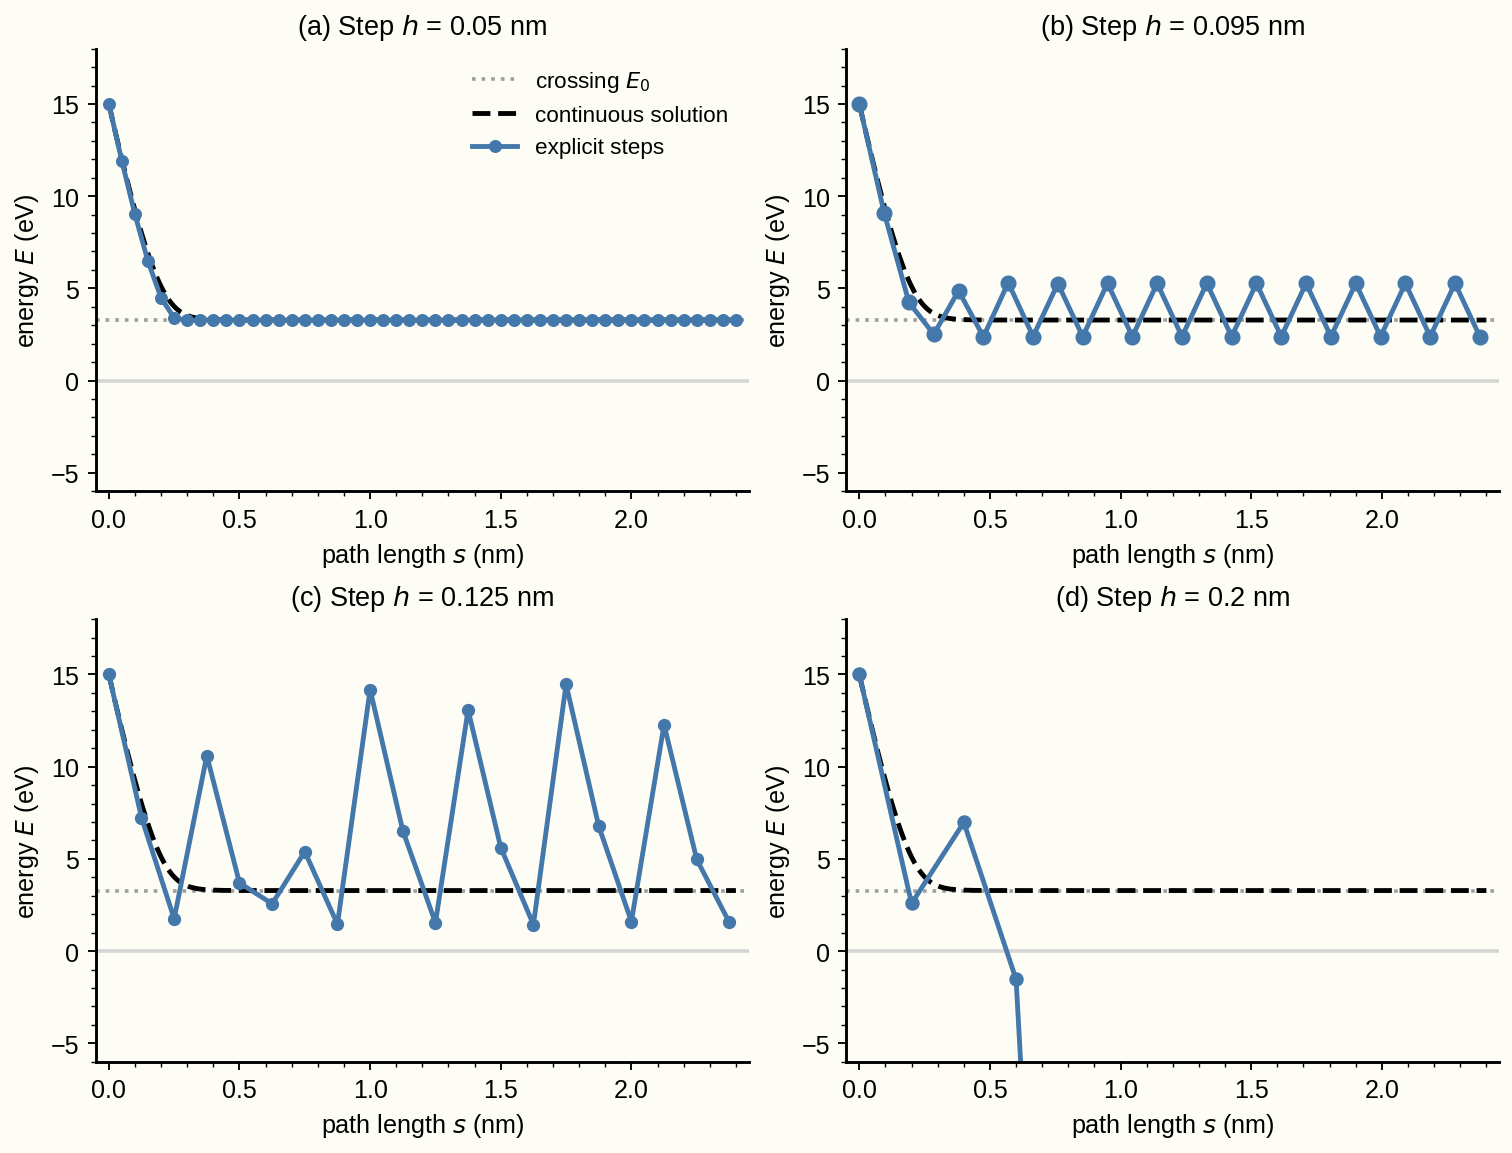

The blue points follow the energy $E$ of an electron slowing down in niobium, computed from the Joy–Luo stopping power $S(E)$, the mean energy loss per unit path. Each explicit step takes the rate at its starting point and holds it for the whole length $h$:

$$E_{\rm new}=E_{\rm old}-h\,S(E_{\rm old}).$$

So any two neighbouring points give back the rate that was used: the drop in energy divided by $h$. With a ruler, a marker can be read to about 0.1 eV.

| Panel, step | $E_{\rm old}$ (eV) | $E_{\rm new}$ (eV) | $S(E_{\rm old})$ (eV/nm) |
|---|---|---|---|
| (a), first | 15.0 | 11.9 | 62 ± 2 |
| (d), first | 15.0 | 2.6 | 62 ± 1 |
| (c), fifth | 3.7 | 2.6 | 9 ± 2 |
| (c), sixth | 2.6 | 5.4 | −22 ± 2 |
| (d), second | 2.6 | 7.0 | −22 ± 1 |

Add a row yourself from the first two markers of panel (b), and compare its last column with the top two rows.

**One law in all panels.** Wherever two runs start a step from the same energy, they find the same rate, even when one run is orderly and the other is about to fail. The step size changes only how long a rate is kept after it has gone out of date.

**The sign change.** Between 3.7 and 2.6 eV the rate turns negative, so the formula pushes the electron back up. The dotted line marks the crossing $E_0$. This energy gain is a fault of the formula at low energy; a target in its ground state has no energy to give.

**A limit for $h$.** Across the crossing, the rate changes by about 31 eV/nm over 1.1 eV, a slope of roughly 28 nm⁻¹. Close to $E_0$, one step multiplies the distance from the crossing by $1-h\times\text{slope}$. That distance shrinks only if

$$h<\frac{2}{28\ \text{nm}^{-1}}\approx 0.07\ \text{nm}.$$

The exact slope at $E_0$ is 24.6 nm⁻¹, which moves the limit to 0.081 nm. Either value separates panel (a), which settles, from panel (b), which keeps jumping across the line.

**Why (d) never returns.** Follow its third step through the grey line at zero. At negative energy, the formula's rate is positive again, so the next step leads further down, out of the panel. In (c) the swings are wide, but every point drawn stays above zero, where the push back towards $E_0$ still works.

A smaller $h$ therefore cures the stepping but leaves the formula as it was: in (a) the electron sits at $E_0$ and never stops. A simulation needs a cutoff energy well above the crossing, as well as a step short enough not to jump from above the cutoff to below $E_0$.